SPURIOUS PRINCIPAL COMPONENT FROM TRACE TIME JITTER: THE SMALL-SHIFT ASSUMPTION

1. Result and conventions

- s(t): common precursor pressure pulse, measured above a constant base pressure. Run-to-run trace: s(t − τ). Positive τ means late arrival.
- τ is random, with mean 0 and variance v. No other source of variation is included.
- C(t,u): covariance of the pressures at times t and u over runs.
- Eigenvalue convention: ∫ C(t,u) φ(u) du = λ φ(t). With pressure in Pa and time in s, λ has unit Pa² s.
- Define A₁ = ∫ s′² dt and A₂ = ∫ s″² dt.

Leading-order result:

C(t,u) ≈ v s′(t) s′(u), loading φ ∝ s′, eigenvalue λ₁ ≈ v A₁.

One component appears although the pulse shape never changes.

2. Where the assumption enters

The result replaces s(t − τ) by s(t) − τ s′(t). Each deviation from the mean is then a multiple of one function, s′, so C has rank one. Small shifts are assumed at this step. To relax the assumption, keep higher powers of τ.

Premises for the correction:
- s is smooth; s and its derivatives are square-integrable and vanish at the ends of the time window.
- τ = √v ξ, where ξ has a fixed symmetric distribution with unit variance and finite moments.
- Write E[τ⁴] = κv². Gaussian jitter has κ = 3.

3. Covariance to order v²

Expand:

s(t − τ) = s − τ s′ + (τ²/2) s″ − (τ³/6) s‴ + …

Collect the covariances of the powers of τ:
- τ with τ: v.
- τ with τ²: E[τ³] = 0 by symmetry.
- τ² with τ²: κv² − v², with prefactor 1/4.
- τ with τ³: κv², with prefactor 1/6, in both orders of t and u.

Hence

C(t,u) = v s′(t)s′(u) + v² { [(κ − 1)/4] s″(t)s″(u) + (κ/6) [s′(t)s‴(u) + s‴(t)s′(u)] } + O(v³).

4. First correction to the component

The leading operator has one nonzero eigenvalue, vA₁. The perturbation is of order v² and the gap is of order v. Second-order perturbation theory therefore contributes at order v⁴/v = v³, and the first-order term suffices at order v².

Integrate by parts, using the vanishing end values:

∫ s′s″ dt = 0, ∫ s′s‴ dt = −A₂.

The s″s″ term drops out of the first-order shift. The two mixed terms together give −(κ/3)v²A₂. So

λ₁ = v A₁ − (κ/3) v² A₂ + O(v³).

Relative correction: −κ v A₂/(3A₁). It is negative: to this order, the leading formula overstates the eigenvalue.

Loading, up to normalisation:

φ₁ ∝ s′ + (κv/6) s‴ + O(v²).

A second false component also appears. On functions orthogonal to s′, the mixed terms vanish at order v², leaving the s″s″ term. For κ > 1,

λ₂ = [(κ − 1)/4] v² A₂ + O(v³), with loading s″ to leading order.

5. Model pulse for aluminium oxide ALD

Take a Gaussian pulse and Gaussian jitter, on an infinite time window:

s(t) = p exp[−t²/(2w²)].

Assumed parameters: peak p = 20 Pa, width w = 20 ms, jitter standard deviation √v = 5 ms. All numbers below belong to this model.

The integrals are

A₁ = √π p²/(2w), A₂ = 3√π p²/(4w³), A₂/A₁ = 3/(2w²).

With x = v/w² and κ = 3:

λ₁ = v A₁ [1 − 3x/2 + O(x²)].

Values:
- Leading eigenvalue vA₁: 0.443 Pa² s.
- First correction −v²A₂: −0.0415 Pa² s.
- Relative first correction: −9.38 %.

6. Check without expansion

For this pulse the eigenvalue has a closed form. Set y = t/w, z = u/w, r = √(1 + 2x). Completing the square in τ and averaging gives the second moment

K(y,z) = E[s(t − τ)s(u − τ)] = (p²/r) exp[−(y − z)²/4 − (y + z)²/(4r²)].

C equals K minus the product of mean traces. The mean trace is even in time, so its product term gives zero on any odd function. Try the odd function

f(z) = z exp[−z²/(2r)].

The exponent in K f is quadratic in z, with coefficient −a and a = (r + 1)²/(4r²). The linear coefficient is βy, with β = (r² − 1)/(2r²). Use

∫ z exp(−az² + βyz) dz = [βy/(2a)] √(π/a) exp[β²y²/(4a)].

The remaining exponent in y is −y²/(2r), so f is reproduced. With du = w dz,

λ₁ = 2√π p² w (r − 1)/(r + 1)².

Divide by vA₁ = √π p² w x/2 and use x = (r² − 1)/2:

λ₁/(vA₁) = 8/(1 + r)³ = 1 − 3x/2 + O(x²).

This agrees with section 4.

Is it the largest eigenvalue? The total variance is

∫ C(t,t) dt = √π p² w [1 − 1/√(1 + x)].

Covariance eigenvalues are non-negative and sum to this total. In each row below, λ₁ exceeds half the total, so it is the largest.

Change of λ₁ relative to vA₁, for three assumed jitters:

√v (ms) | first correction (%) | full change (%)
2 | −1.50 | −1.48
5 | −9.38 | −8.57
10 | −37.5 | −27.3

In all three rows the first correction is larger in size than the full change.

The plot below shows λ₁/(vA₁) against the jitter √v for the model pulse, with the width fixed at w = 20 ms. The full result and the first-order correction leave the leading-order value 1 together, then separate as the jitter grows. At √v = 10 ms the corrected formula gives 0.625, below the full value of 0.727.

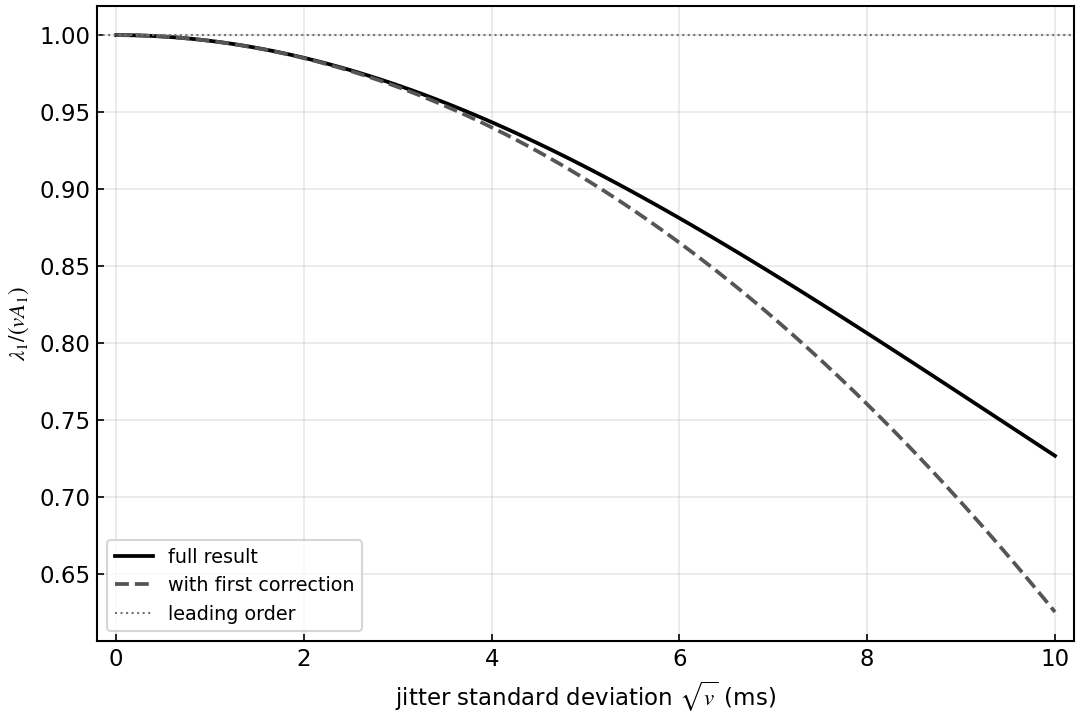

7. What changes in the monitoring model

Take √v = 5 ms again.

- Loading. The extrema of s′ lie at t = ±w, that is ±20 ms. Those of f lie at t = ±w√r, that is ±20.6 ms. The false loading is broader than s′.
- Second component. Diagonalising C on a time grid of step w/5 gives λ₂/λ₁ = 4.41 %. One component no longer holds all the jitter variance.
- Jitter estimate. Reading the variance as v̂ = λ₁/A₁ gives √v̂ = 4.78 ms, which is too low. Inverting the corrected eigenvalue to the same order gives

v ≈ v̂ [1 + 3v̂/(2w²)],

and hence √v ≈ 4.98 ms, closer to the assumed value.

8. Summary

Linearising in τ makes the jitter covariance rank one. The next order lowers the first eigenvalue by the fraction κvA₂/(3A₁), mixes s‴ into its loading and, for κ > 1, creates a second component along s″. For the model pulse with √v = 5 ms, the first correction is −9.38 % and the full change is −8.57 %.